Dear colleague,

The pressure that your laser exerts on a target by ablating it follows, in the model below and in the limit of a dense target, from the wavelength, the absorbed intensity and the plasma mass per free electron. I build the formula in six problems and apply it to lithium in two more.

I use SI units. The speed of light is c, the elementary charge e, the electron mass m_e, the vacuum permittivity ε₀ and Boltzmann's constant k_B. The x axis points from the target toward the laser. The dense target ends at the ablation front, x = −d. The light penetrates as far as the critical surface, x = 0. I call the region between them the conduction layer, and the region x > 0 the corona. The mass density is ρ, the pressure p, the flow velocity v and the conducted heat flux q; both v and q count as positive toward the laser. Velocities refer to the frame of the ablation front, which I take to be inertial.

These are the premises, and they set the range of validity of the result.

(A) The flow is planar, inviscid and nonrelativistic, so the illuminated spot is treated as infinitely wide. The light arrives at normal incidence, and its momentum is left out of the force balance.

(B) The corona is a quasi-neutral ideal gas of electrons and of ions with one fixed charge number Z. Both have the temperature T and the internal energy of a monatomic gas, (3/2) k_B T per particle. The mass of an ion together with its Z electrons is M.

(C) From the time t = 0 on, a constant intensity I_abs is absorbed at the critical surface. The corona expands into vacuum, and heat conduction keeps its temperature uniform and constant.

(D) The conduction layer is steady. The flow leaves it at the isothermal sound speed, and density, velocity and temperature are continuous across x = 0.

(E) Radiation losses and the energy needed to vaporise and ionise the target are set to zero. Matter reaches the ablation front cold, with zero internal energy, and no heat is conducted past that front into the target.

Problem 1. The density and the speed that set the scales

Find the mass density ρ_c at which light of vacuum wavelength λ stops propagating, and the isothermal sound speed c_s of the corona.

Solution. To locate the critical surface I treat the electrons as free and undamped and the ions as fixed; the absorption is supplied separately by premise (C). In a field E oscillating at the angular frequency ω = 2πc/λ, an electron is displaced by eE/(m_e ω²). With n_e electrons per volume the polarisation is −n_e e² E/(m_e ω²), and the relative permittivity is

ε = 1 − n_e e²/(ε₀ m_e ω²).

The wave number (ω/c)√ε is real for ε > 0 and imaginary for ε < 0. Propagation therefore ends where ε = 0, at the critical electron density n_c. Each free electron is accompanied by the mass M/Z, so

n_c = 4π² ε₀ m_e c²/(e² λ²),   ρ_c = M n_c/Z.   (1)

A volume holds ρ/M ions and Zρ/M electrons per unit of its size, and the ideal gas law gives p = (Z + 1) ρ k_B T/M. The square of the isothermal sound speed is the derivative of p with respect to ρ at fixed T. Hence

p = ρ c_s²,   c_s² = (Z + 1) k_B T/M.   (2)

The laser wavelength and the ion species fix ρ_c. The temperature, and with it c_s, remains to be found from the energy balance.

Problem 2. The shape of the corona

Find the density and the velocity for x > 0, and the rate at which mass enters the corona.

Solution. With equation (2) and constant c_s, the equations of continuity and of motion read

∂ρ/∂t + ∂(ρv)/∂x = 0,
∂v/∂t + v ∂v/∂x = −c_s² ∂(ln ρ)/∂x.

The corona starts with zero thickness and these equations contain no length, so I seek a solution that depends on ξ = x/(c_s t). Put v = c_s u(ξ) and ρ = ρ_c exp g(ξ). A time derivative becomes −(ξ/t) d/dξ and a space derivative becomes (1/(c_s t)) d/dξ. With a prime for d/dξ, the two equations turn into

(u − ξ) g′ + u′ = 0,
(u − ξ) u′ + g′ = 0.

This is a homogeneous linear system for g′ and u′. A nonuniform flow requires its determinant to vanish, that is (u − ξ)² = 1. The root u = ξ − 1 gives g′ = +1, a density that grows without bound toward the laser, and does not describe expansion into vacuum. The root u = ξ + 1 gives u′ = 1 and g′ = −1. The condition ρ = ρ_c at x = 0 sets g(0) = 0, and so

ρ = ρ_c exp(−ξ),   v = c_s (1 + ξ) = c_s + x/t.   (3)

The density falls off over the length L = c_s t. At x = 0 the velocity equals c_s at all times, so this flow joins the sonic outflow of premise (D). The mass flux through the critical surface is

ṁ = ρ_c c_s.   (4)

Integrating the density (3) over x > 0 gives the mass per area ρ_c c_s t, which is the mass that the flux (4) has delivered by the time t.

Problem 3. The power that the corona takes up

Find the energy per area of the corona. Then find how much of it is carried in by the flow and how much by heat conduction.

Solution. We need the integral of ξⁿ exp(−ξ) from 0 to ∞, which is n!. With dx = c_s t dξ, the kinetic energy per area is

∫ (1/2) ρ v² dx = (1/2) ρ_c c_s³ t ∫ (1 + 2ξ + ξ²) exp(−ξ) dξ = (5/2) ρ_c c_s³ t,

since the last integral is 1 + 2 + 2 = 5. By premise (B) the internal energy per mass is w = (3/2) c_s². Multiplied by the mass per area it contributes (3/2) ρ_c c_s³ t. The total energy per area W therefore grows at the constant rate

dW/dt = (5/2 + 3/2) ρ_c c_s³ = 4 ρ_c c_s³.   (5)

A flow carries the energy flux ρv (h + v²/2), where h = w + p/ρ is the enthalpy per mass; the term p/ρ accounts for the work done by the pressure. In the corona h = (5/2) c_s². At the critical surface the flow thus brings in

ρ_c c_s (5/2 + 1/2) c_s² = 3 ρ_c c_s³.   (6)

The heat flux follows from the first law for a moving fluid element,

ρ (∂w/∂t + v ∂w/∂x) = −p ∂v/∂x − ∂q/∂x.

The left side vanishes because the temperature is constant. Equation (3) gives ∂v/∂x = 1/t, so ∂q/∂x = −ρ c_s²/t: conduction replaces the energy that each element spends on expanding. Integrating inward from infinity, where q vanishes, we obtain

q = ρ c_s³,   q(0+) = ρ_c c_s³.   (7)

Here 0+ denotes the corona side of the critical surface, and 0− will denote the target side. The fluxes (6) and (7) add up to the rate (5), as energy conservation demands.

Problem 4. Across the conduction layer

Let the cold matter just behind the ablation front have the density ρ_a and the pressure p_a, and put δ = ρ_c/ρ_a, with δ < 1. The pressure p_a is the ablation pressure. Express p_a and I_abs through ρ_c, c_s and δ.

Solution. In a steady planar flow without sources, the fluxes of mass, momentum and energy are independent of x. These are

ρv,   p + ρv²,   ρv (h + v²/2) + q.

It suffices to equate their values at the two ends of the layer, so neither the thickness d nor a law of heat conduction enters.

Mass conservation gives the velocity of the cold matter, v_a = ṁ/ρ_a = δ c_s. At the critical surface the momentum flux is ρ_c c_s² + ρ_c c_s² = 2 ρ_c c_s². At the ablation front it is p_a + ρ_a v_a² = p_a + δ ρ_c c_s². Therefore

p_a = (2 − δ) ρ_c c_s².   (8)

By premise (E) the cold matter has no internal energy and carries no heat flux. Its enthalpy per mass is p_a/ρ_a = δ (2 − δ) c_s², and its kinetic energy per mass is δ² c_s²/2. The energy flux at the ablation front is then (2δ − δ²/2) ρ_c c_s³. At the other end of the layer it is the flux (6) plus q(0−). Equating the two gives

q(0−) = −(3 − 2δ + δ²/2) ρ_c c_s³.

The negative sign means that heat runs from the critical surface toward the target. The energy carried by the flow is continuous at x = 0, so the absorbed intensity equals the jump of the heat flux:

I_abs = q(0+) − q(0−) = (4 − 2δ + δ²/2) ρ_c c_s³.   (9)

Problem 5. The ablation pressure

Take the target to be dense, δ → 0, and eliminate the sound speed. Then find the factor by which a finite δ changes the pressure.

Solution. In this limit equations (8) and (9) become

p_a = 2 ρ_c c_s²,   I_abs = 4 ρ_c c_s³.   (10)

Three quarters of the absorbed power are conducted inward, to heat the cold matter and bring it to the sound speed. One quarter is conducted outward and keeps the corona isothermal. Half of the ablation pressure is the thermal pressure at the critical surface, and half is the recoil of the matter that streams through it.

You can check the factor 2 with the profile (3). The momentum per area of the corona is

∫ ρ v dx = ρ_c c_s² t ∫ (1 + ξ) exp(−ξ) dξ = 2 ρ_c c_s² t,

and its rate of growth equals the force per area on the target.

The second of equations (10) gives

c_s = [I_abs/(4 ρ_c)]^(1/3),   (11)

and inserting this in the first gives the result:

p_a = 2 ρ_c^(1/3) (I_abs/4)^(2/3) = (ρ_c I_abs²/2)^(1/3).   (12)

With the critical density (1) written out, it reads

p_a = [2π² ε₀ m_e c² M I_abs²/(Z e² λ²)]^(1/3).

The pressure thus scales as (M/Z)^(1/3) (I_abs/λ)^(2/3). At fixed M/Z, halving your wavelength raises it as much as doubling your absorbed intensity does.

For finite δ, the same elimination between equations (8) and (9) multiplies the pressure (12) by

f = (1 − δ/2) (1 − δ/2 + δ²/8)^(−2/3).   (13)

To first order the two factors contribute −δ/2 and +δ/3, so f = 1 − δ/6 + O(δ²).

Problem 6. Charging for the ionisation

Relax premise (E) in one respect: let each atom absorb an energy χ > 0 for its ionisation while it crosses the conduction layer. Keep δ → 0 and keep Z fixed. Bound the resulting loss of pressure.

Solution. The charge state does not change in the corona, so the flow (3) and the heat flux (7) keep their form. The momentum balance still gives p_a = 2 ρ_c c_s². The number of atoms ionised per area and time is ṁ/M, and the energy balance gains one term:

I_abs = 4 ρ_c c_s³ + ρ_c c_s χ/M.

Write c₀ and p₀ for the values (11) and (12) at the same absorbed intensity, and put y = c_s/c₀. Dividing the balance by I_abs = 4 ρ_c c₀³ gives

y³ + ηy = 1,   η = χ/(4 M c₀²),   p_a = p₀ y².   (14)

The left side of the cubic rises monotonically for y > 0, from 0 at y = 0 to 1 + η at y = 1. There is therefore one positive root, it lies below 1, and it falls as η grows. Substituting η = (1 − y³)/y yields the identity

y² − (1 − 2η/3) = (1 − y)² (y + 2)/(3y).

Its right side is not negative, and hence

1 − 2η/3 ≤ p_a/p₀ < 1.

The fractional loss of pressure is at most 2η/3 = χ/(6 M c₀²). If you allow a fractional loss s, a sufficient condition is c₀² ≥ χ/(6Ms), or

I_abs ≥ 4 ρ_c [χ/(6Ms)]^(3/2).   (15)

Problem 7. A lithium target

Your laser has the wavelength 1.064 µm and delivers an absorbed intensity of 1.0 × 10¹³ W/cm² to lithium for 1 ns. Take M = 6.94 amu. As an assumed parameter of the model, let the atoms be fully stripped, Z = 3. Under premises (A) to (E), and for δ → 0, find the state of the corona and the ablation pressure.

Solution. Equation (1) gives

n_c = 9.85 × 10²⁰ cm⁻³,   ρ_c = 3.78 kg/m³.

From equation (11) the sound speed is c_s = 188 km/s, and equation (2) converts it to the temperature

k_B T = M c_s²/(Z + 1) = 633 eV.

Equation (12) gives the ablation pressure,

p_a = 266 GPa,

of which 133 GPa is the thermal pressure at the critical surface.

The mass flux (4) is 7.10 × 10⁵ kg/(m² s). During the pulse the target loses 7.10 × 10⁻⁴ kg/m² and receives an impulse per area of 266 Pa s. At the end of the pulse the scale length of the corona is L = 188 µm; this is the length against which premise (A) treats your focal spot as infinitely wide. All these values belong to the model with the assumed charge state.

Problem 8. The two corrections for lithium

For the conditions of Problem 7, evaluate the effect of a finite target density, with an assumed model value ρ_a = 500 kg/m³. Separately, bound the effect of the energy needed to strip the free atoms, and repeat that bound at 1.0 × 10¹² and 1.0 × 10¹¹ W/cm² with the same assumed Z.

Solution. The density ratio is δ = 0.00757, and the factor (13) lowers the pressure by 0.13 per cent.

To bound χ, treat the atom nonrelativistically, as three electrons bound to a fixed nucleus of charge number Z = 3. Without their mutual repulsion the electrons occupy hydrogen-like levels of energy −Z² Ry/n², where n is the principal quantum number and Ry = 13.6 eV is the Rydberg energy. The Pauli principle admits two of them to n = 1 and puts the third in n = 2, for a total of −(1 + 1 + 1/4) Z² Ry. The repulsion is a positive term in the Hamiltonian, so by the variational principle restoring it cannot lower the ground-state energy. The energy needed to remove all three electrons therefore obeys

χ ≤ χ_max = (9/4) Z² Ry = 276 eV.

Because the root of equation (14) falls as η grows, inserting χ_max gives a lower bound on the pressure. For the three intensities:

At 1.0 × 10¹¹ W/cm²: p₀ = 12.4 GPa, η ≤ 0.586, p_a/p₀ ≥ 0.652.
At 1.0 × 10¹² W/cm²: p₀ = 57.4 GPa, η ≤ 0.126, p_a/p₀ ≥ 0.918.
At 1.0 × 10¹³ W/cm²: p₀ = 266 GPa, η ≤ 0.0272, p_a/p₀ ≥ 0.982.

The bound tightens with rising intensity because the energy 4Mc₀² invested in each atom grows as I_abs^(2/3), while χ_max stays fixed. If you allow a loss of 5 per cent, condition (15) with χ_max guarantees it for absorbed intensities of at least 2.18 × 10¹² W/cm², and the intensity of Problem 7 lies above this value.

The two pressure curves in the figure lie far apart at low absorbed intensity and merge at high intensity: the straight line is p₀ from equation (12), rising as I_abs^(2/3), and the curve below it is the lower bound from equation (14) with χ_max. Both are drawn for lithium at λ = 1.064 µm, with δ → 0 and the assumed Z = 3 held fixed throughout. The model's pressure with the ionisation paid for lies between them, and to the right of the vertical line at 2.18 × 10¹² W/cm² they differ by less than 5 per cent.

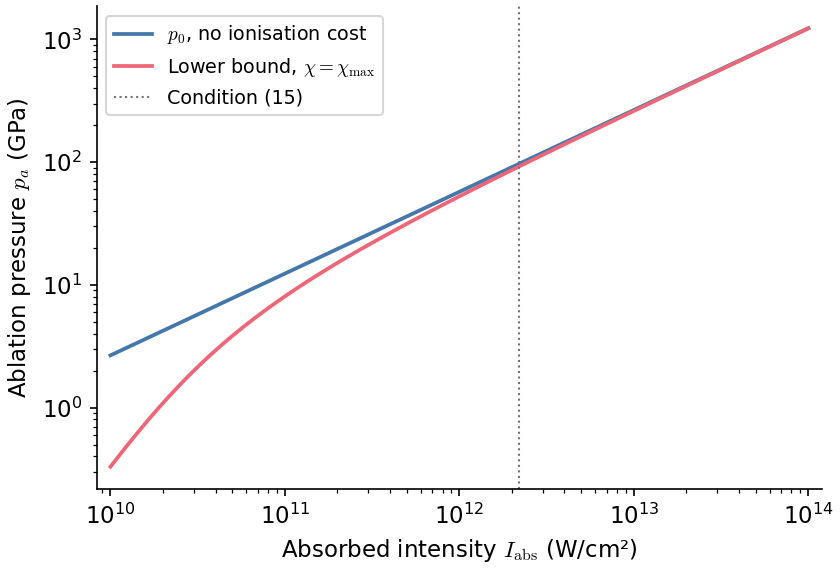

For your lithium target at 1.064 µm and 1.0 × 10¹³ W/cm², the model in the dense-target limit thus gives an ablation pressure of 266 GPa with no ionisation cost, and no less than 262 GPa when the stripping of all three electrons is paid for.